Nondestructive self-referenced read of a magnetic memory cell: how do I balance the two margins?

I read one magnetic tunnel junction cell twice, at currents I₁ and I₂, without writing it in between. The first voltage V₁ is stored and then compared with a scaled copy a·V₂ of the second. My cell has a 1 kΩ transistor in series with the junction, and I include it in all the resistances: H₁ and L₁ for the high and low state at I₁, H₂ and L₂ at I₂. Which a gives both states the same margin, how large is that margin, and under what condition does it vanish?

ANSWER

Choose a so that

a I₂/I₁ = (H₁ + L₁)/(H₂ + L₂).

Both states then have the margin

M = I₁ (H₁L₂ − L₁H₂)/(H₂ + L₂).

It vanishes when the ratio H/L of the whole cell is the same at both currents. With a transistor in series, this is a different condition from a constant magnetoresistance of the junction, as section 5 shows.

1. Premises and sign convention

(i) The cell stays in the same state during both readings.

(ii) The currents I₁ and I₂ are positive, different, and independent of the state.

(iii) Each resistance is the static ratio of cell voltage to current at the stated current, with the transistor included. A nonlinear cell therefore obeys V₁ = I₁H₁ and V₂ = I₂H₂ in the high state, and V₁ = I₁L₁ and V₂ = I₂L₂ in the low state. All four resistances are positive, with H₁ > L₁ and H₂ > L₂.

(iv) The factor a is positive and the same for both states. The comparator has no offset and reports the sign of

D = V₁ − a V₂.

A positive D is read as "high", a negative D as "low". The margin is the distance of D from zero, counted positive on the correct side:

M_H = D in the high state,
M_L = −D in the low state.

A negative margin means a wrong reading.

2. The balance condition

The factor a enters through the product aI₂, so define the dimensionless number

r = a I₂/I₁.

Inserting the voltages of premise (iii) into D gives

M_H = I₁ (H₁ − r H₂),
M_L = I₁ (r L₂ − L₁).

Equal margins require

H₁ − r H₂ = r L₂ − L₁.

Collecting the terms with r on one side gives r(H₂ + L₂) = H₁ + L₁, and hence

r* = (H₁ + L₁)/(H₂ + L₂).

The scaling factor itself is a* = r* I₁/I₂. Since H₂ + L₂ is positive, this solution exists and is unique.

Now put r* into M_H:

M = I₁ [H₁ − H₂(H₁ + L₁)/(H₂ + L₂)]
  = I₁ [H₁H₂ + H₁L₂ − H₂H₁ − H₂L₁]/(H₂ + L₂)
  = I₁ (H₁L₂ − L₁H₂)/(H₂ + L₂).

The low state gives the same value:

M_L = I₁ [L₂(H₁ + L₁) − L₁(H₂ + L₂)]/(H₂ + L₂)
    = I₁ (H₁L₂ − L₁H₂)/(H₂ + L₂).

There is a direct way to picture this. The balance condition can be written as

I₁(H₁ + L₁)/2 = a I₂(H₂ + L₂)/2,

which says that the midpoint between the two possible values of V₁ coincides with the midpoint between the two possible values of aV₂. Half the sum of M_H and M_L is then the difference of the half-swings about this common midpoint:

M = ½ I₁(H₁ − L₁) − ½ a I₂(H₂ − L₂).

The reading therefore uses the difference between two signals of the same cell. What the two signals have in common is subtracted.

3. When the margin vanishes

Write q₁ = H₁/L₁ and q₂ = H₂/L₂ for the resistance ratios of the whole cell. Dividing the numerator and denominator of M by L₂ gives

M = I₁ L₁ (q₁ − q₂)/(1 + q₂).

All factors except q₁ − q₂ are positive. This leaves three cases.

q₁ > q₂: M is positive and the sign rule of section 1 reads both states correctly.

q₁ < q₂: M is negative. Exchanging the labels "high" and "low" at the comparator output turns it into a positive margin |M|.

q₁ = q₂: M is zero, and no other choice of a helps. In this case H₁/H₂ = L₁/L₂ = k, so that

D in the high state = I₁H₂(k − r),
D in the low state = I₁L₂(k − r).

The two values have the same sign for every r ≠ k, and both are zero for r = k. The sign of D then carries no information about the state.

4. The balanced choice is also the best worst case

Take q₁ > q₂. As r grows, M_H falls with slope −I₁H₂ and M_L rises with slope I₁L₂. To the right of r* the high state has a margin below M; to the left of r* the low state does. The smaller of the two margins is therefore largest at r*, where it equals M.

Both margins are positive as long as

L₁/L₂ < r < H₁/H₂.

The distances from r* to the two ends of this window follow from the slopes:

H₁/H₂ − r* = M/(I₁H₂),
r* − L₁/L₂ = M/(I₁L₂).

Because H₂ > L₂, the upper distance is the shorter one. An error that makes a too large uses up the window sooner than an equal error that makes it too small.

5. What the series transistor does

Add one more premise: the transistor is a linear resistance S, the same at both currents and in both states. With lower-case letters for the junction alone,

H₁ = h₁ + S, L₁ = l₁ + S, H₂ = h₂ + S, L₂ = l₂ + S.

Multiply out the numerator of M:

H₁L₂ − L₁H₂ = (h₁ + S)(l₂ + S) − (l₁ + S)(h₂ + S)
            = h₁l₂ − l₁h₂ + S[(h₁ − l₁) − (h₂ − l₂)].

The terms in S² cancel. The margin becomes

M = I₁ {h₁l₂ − l₁h₂ + S[(h₁ − l₁) − (h₂ − l₂)]}/(h₂ + l₂ + 2S).

Define the tunnel magnetoresistance (TMR) of the junction at equal current as

τ₁ = (h₁ − l₁)/l₁, τ₂ = (h₂ − l₂)/l₂.

Then h₁l₂ − l₁h₂ = l₁l₂(τ₁ − τ₂), and the square bracket is l₁τ₁ − l₂τ₂. If the TMR is the same at both currents, τ₁ = τ₂ = τ, the first part drops out but the second remains:

M = I₁ S τ (l₁ − l₂)/(h₂ + l₂ + 2S).

So a constant TMR makes the margin vanish if S = 0 or if l₁ = l₂. If the junction resistance itself changes with current, the fixed S dilutes the resistance ratio by different amounts in the two readings, and a margin survives.

Does the transistor cost margin? Compare M with the margin M₀ of the bare junction at the same two currents, each balanced with its own a. Abbreviate

C = h₁l₂ − l₁h₂,
E = (h₁ − l₁) − (h₂ − l₂),
B = h₂ + l₂.

Then

M − M₀ = I₁ [(C + SE)/(B + 2S) − C/B]
       = I₁ S (EB − 2C)/[B(B + 2S)].

Multiplying out EB − 2C and collecting terms gives

EB − 2C = (h₂ − l₂)(h₁ + l₁ − h₂ − l₂),

and therefore

M − M₀ = I₁ S (h₂ − l₂)(h₁ + l₁ − h₂ − l₂)/[(h₂ + l₂)(h₂ + l₂ + 2S)].

With h₂ > l₂, the series resistance raises the balanced margin whenever h₁ + l₁ > h₂ + l₂. The reason is visible in the half-swing form of section 2. A fixed resistance brings r* closer to 1, so less of the second swing is subtracted from the first.

This gain requires the transistor to be included in the balance. Suppose a is instead computed from the junction alone, with

r₀ = (h₁ + l₁)/(h₂ + l₂).

The transistor adds I₁S to V₁ and r₀I₁S to aV₂, in both states. D is then shifted by −δ, where

δ = I₁ S (r₀ − 1),

and the margins are

M_H = M₀ − δ,
M_L = M₀ + δ.

For r₀ > 1 the high state loses what the low state gains.

6. Numerical illustration

Take I₁ = 0.05 mA, I₂ = 0.1 mA and the transistor resistance S = 1 kΩ. The junction is a model with assumed parameters: a low-state resistance l = 2 kΩ that does not depend on bias, and a high-state resistance that depends on the junction voltage v as

h(v) = l [1 + τ₀/(1 + v²/v₀²)],

with assumed values τ₀ = 1.5 and v₀ = 0.5 V.

The current is imposed, so the voltage of the high state has to be found from v = I h(v). With x = v/v₀ and b = I l/v₀ this reads

x = b [1 + τ₀/(1 + x²)].

For x > 0 the left side rises from zero without bound, while the right side starts at a positive value and falls. There is one positive solution for each current. The junction resistance then follows from h = v₀x/I:

At I₁: x = 0.450, h₁ = 4.496 kΩ
At I₂: x = 0.775, h₂ = 3.874 kΩ

Adding the transistor gives the four cell resistances:

H₁ = 5.496 kΩ
H₂ = 4.874 kΩ
L₁ = L₂ = 3.000 kΩ

The balance condition yields

r* = 1.079,
a* = r* I₁/I₂ = 0.5394.

The comparator then sees the following voltages:

High state: V₁ = 274.8 mV, a*V₂ = 262.9 mV
Low state: V₁ = 150.0 mV, a*V₂ = 161.8 mV

V₁ is the larger voltage in the high state and the smaller one in the low state. The difference has the same magnitude in both, equal to the value from the formula:

M = I₁ (H₁L₂ − L₁H₂)/(H₂ + L₂) = 11.8 mV.

The half-swings about the common midpoint are 62.4 mV for V₁ and 50.6 mV for a*V₂, and M is their difference. By the window of section 4, both states are still read correctly if a is less than 4.5 % too large or less than 7.3 % too small.

How far can a stray from a* before one of the states is misread? The plot shows both margins against a for this junction model, with I₁ = 0.05 mA, I₂ = 0.1 mA and S = 1 kΩ held fixed. The lines cross at a*, where the smaller margin is largest, and the high-state margin reaches zero a shorter way above a* than the low-state margin does below it.

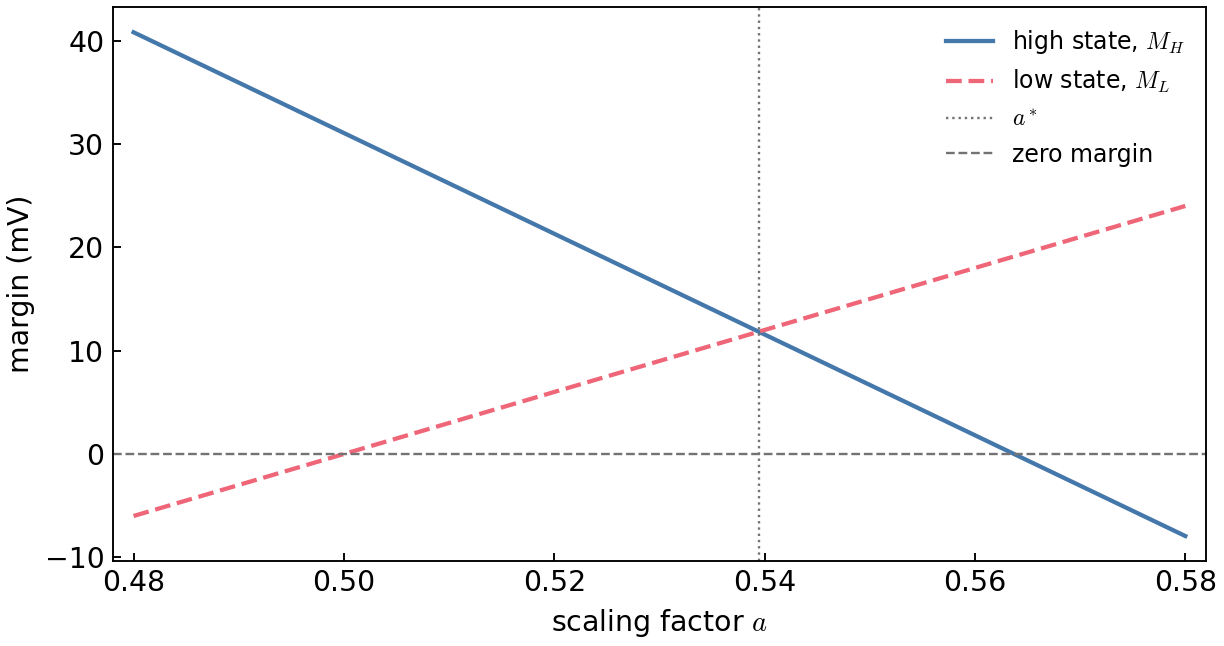

If the transistor is left out of the balance, r₀ = 1.106 and M₀ = 10.6 mV, and the shift is δ = 5.29 mV. The high state keeps a margin of 5.29 mV, while the low state has 15.9 mV. Including the 1 kΩ in all four resistances restores the balance and gives both states 11.8 mV in this model.